Activation–diffusion selectivity in millisecond annealing

A heating pulse does two things to an implanted dopant: it activates the atoms and it lets them diffuse. Suppose the pulse is shortened and its peak temperature raised so that activation stays the same. For pulses of one shape in inverse temperature, the two activation energies fix the sign of the change in diffusion, and together with the factor of shortening they fix its relative size.

1. Premises

Let T(t) be the absolute temperature of the doped layer during the pulse, Tp its peak value and k the Boltzmann constant. The model rests on four premises.

(P1) Activation is a first-order process with rate K(T) = K0 exp(−Ea/kT). The active fraction f starts at zero and obeys df/dt = K(T)(1 − f).

(P2) The dopant diffuses in one dimension with D(T) = D0 exp(−Ed/kT), independent of concentration and position. No dopant enters or leaves, and the profile C(x,t) falls off fast enough on both sides for boundary terms to vanish.

(P3) K0, D0, Ea and Ed are positive constants, the same for all pulses compared. The layer stays solid.

(P4) The pulses compared have one shape in inverse temperature:

1/T(t) = 1/Tp + g(s), with s = t/w.

Here w sets the time scale. The function g is fixed, is zero at the peak and is nowhere negative. Exposure is counted over a fixed finite interval of s. Changing w stretches the pulse in time, and changing Tp shifts the whole curve of 1/T, its ends included.

2. Two integrals that carry the outcome

Define the activation exposure A and the integrated diffusivity B, with both integrals taken over the pulse:

A = ∫ K(T(t)) dt
B = ∫ D(T(t)) dt

Pause and predict: which property of the pulse must be held fixed to keep the final active fraction fixed?

Separate the variables in P1: df/(1 − f) = K dt. Integration from f = 0 gives −ln(1 − f) = A, so

f = 1 − exp(−A).

The final fraction depends on the pulse through A alone. Equal A means equal activation.

For diffusion, start from ∂C/∂t = D ∂²C/∂x². Write M = ∫ C dx for the conserved dose. Integrating by parts gives

d/dt ∫ x C dx = D ∫ x (∂²C/∂x²) dx = 0
d/dt ∫ x² C dx = D ∫ x² (∂²C/∂x²) dx = 2DM.

The mean position stays fixed and the variance of the profile grows at the rate 2D. Over the pulse the variance therefore increases by 2B. Comparing diffusion means comparing B.

3. Taking out the peak temperature

For an energy E, define the effective time at peak temperature:

τ(E) = ∫ exp[−(E/k)(1/T(t) − 1/Tp)] dt.

This is the time a process of energy E would need at constant Tp to collect the same exposure. Write τa = τ(Ea) and τd = τ(Ed). Factoring the peak value out of each integral gives

A = K0 τa exp(−Ea/kTp)   (1)
B = D0 τd exp(−Ed/kTp)   (2)

Pause and predict: are τa and τd equal?

They are equal for a rectangular pulse, where T = Tp throughout the counted time. When T lies below Tp for part of that time, the process with the larger energy is suppressed more strongly there and has the shorter effective time. One symbol for both times would hide this difference, so define the shape factor

ρ = τd/τa.

4. Eliminating the temperature

Equation (1) gives exp(−Ea/kTp) = A/(K0 τa). Both sides are positive, so they can be raised to the power Ed/Ea:

exp(−Ed/kTp) = [A/(K0 τa)]^(Ed/Ea).

Insert this into (2) and replace τd by ρτa:

B = D0 ρ (A/K0)^(Ed/Ea) τa^(1 − Ed/Ea)   (3)

Equation (3) uses P1 to P3 and holds for any pulse shape. For two pulses with the same A,

B2/B1 = (ρ2/ρ1) (τa2/τa1)^(1 − Ed/Ea)   (4)

Pause and predict: what must be true of ρ for a pure power law to remain?

It must be the same for both pulses. Premise P4 secures this. With dt = w ds,

τ(E) = w G(E), where G(E) = ∫ exp[−E g(s)/k] ds.

G(E) contains neither w nor Tp. Hence ρ = G(Ed)/G(Ea) is constant within the family, and τa is proportional to w. Writing teff for τa, the result is

B ∝ teff^(1 − Ed/Ea) at fixed A   (5)

5. Reading the sign

Take the logarithm of (5) and differentiate:

d ln B / d ln teff = 1 − Ed/Ea.

Pause and predict: what does shortening the pulse do in each of the three possible cases?

• Ea > Ed: the exponent is positive, and a shorter pulse gives less diffusion.
• Ea = Ed: the exponent is zero, and B does not change.
• Ea < Ed: the exponent is negative, and a shorter pulse gives more diffusion.

Within the family of P4, shortening the pulse at fixed activation therefore reduces diffusion if and only if Ea > Ed. If the shape changes as well, the factor ρ2/ρ1 in (4) must be included before the sign of the change is known.

The two competing effects can be separated. Let λ = w2/w1 be the ratio of the time scales. The shorter time multiplies B by λ. The higher peak must multiply the activation rate by 1/λ to keep A fixed, and this multiplies the diffusivity by λ^(−Ed/Ea). The product is λ^(1 − Ed/Ea), in agreement with (5).

Shortening the pulse lowers B for Ed/Ea = 1/2, leaves it unchanged for Ed/Ea = 1 and raises it for Ed/Ea = 3/2. The plot shows B2/B1 against λ for these three ratios, with the activation exposure A and the pulse shape g held fixed. On logarithmic axes each case is a straight line of slope 1 − Ed/Ea, and all three meet at λ = 1, where the two pulses are the same.

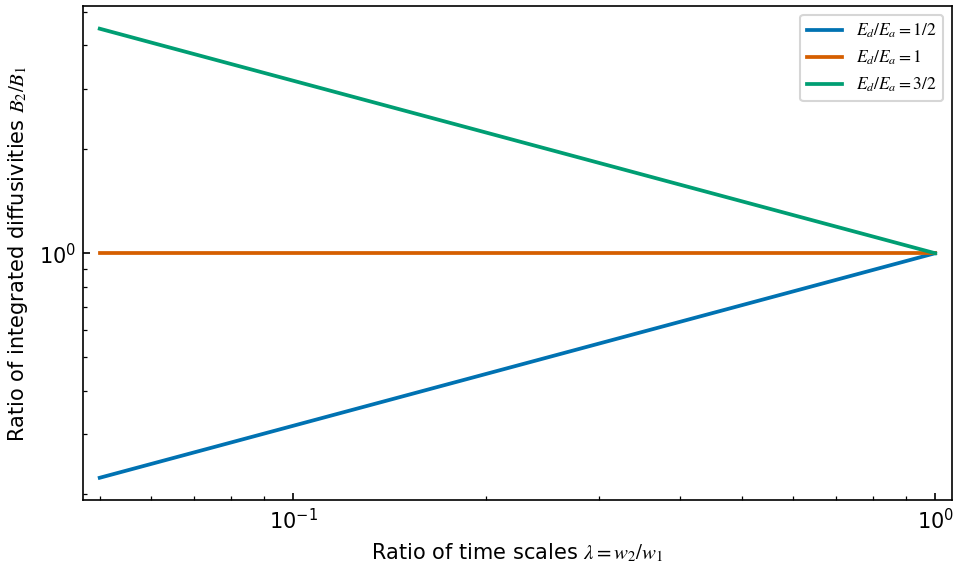

6. The peak temperature that keeps activation fixed

Equation (1), written for both pulses with equal A, gives

λ exp(−Ea/kTp2) = exp(−Ea/kTp1).

Taking logarithms and solving for the second peak,

1/Tp2 = 1/Tp1 + (k/Ea) ln λ   (6)

For λ < 1 the logarithm is negative, so Tp2 > Tp1. A finite positive solution requires ln(1/λ) < Ea/(kTp1).

7. Illustration: phosphorus in germanium with trial energies

Consider a model of phosphorus in germanium with assumed energies Ea = 3.2 eV and Ed = 2.8 eV. The numbers below belong to this model. For the pulse shape take

g(s) = b s², −1 ≤ s ≤ 1,

with an assumed curvature b = 0.001 K⁻¹. The counted time runs from −w to w.

The reference pulse has w1 = 20 ms and Tp1 = 900 K. At the ends of its counted interval the temperature is 474 K. The second pulse has w2 = 1 ms and must produce the same activation.

Pause and predict: the time scale shrinks by a factor of 20. Will B shrink by the same factor?

First find the effective times. For this shape the integral is

G(E) = √(πk/(Eb)) erf(√(Eb/k)).

It gives τa1 = 5.82 ms and τa2 = 0.291 ms. The shape factor is ρ = 1.069 for both pulses.

Next find the new peak. Equation (6) gives Tp2 = 970.5 K, a rise of 70.5 K.

Now collect the two effects on B:

• Factor from the shorter time: 0.0500
• Factor from the higher diffusivity at the peak: 13.8
• Product, B2/B1: 0.688

The scaling law gives the same value directly. Its exponent is 1 − Ed/Ea = 0.125, so

B2/B1 = (w2/w1)^(1 − Ed/Ea) = 0.688.

As a check that does not use the power law, integrate both Arrhenius rates numerically over the two pulses. The activation exposures have the ratio A2/A1 = 1.000, and the integrated diffusivities have the ratio B2/B1 = 0.688.

The added variance of the profile is 2B, so the added diffusion length √(2B) changes by the factor 0.829. Shortening the pulse by a factor of 20 at fixed activation thus lowers the integrated diffusivity by 31.2 percent. The reduction is this much weaker than the reduction in time because Ed/Ea = 0.875: the hotter peak restores most of the diffusion that the shorter time removes.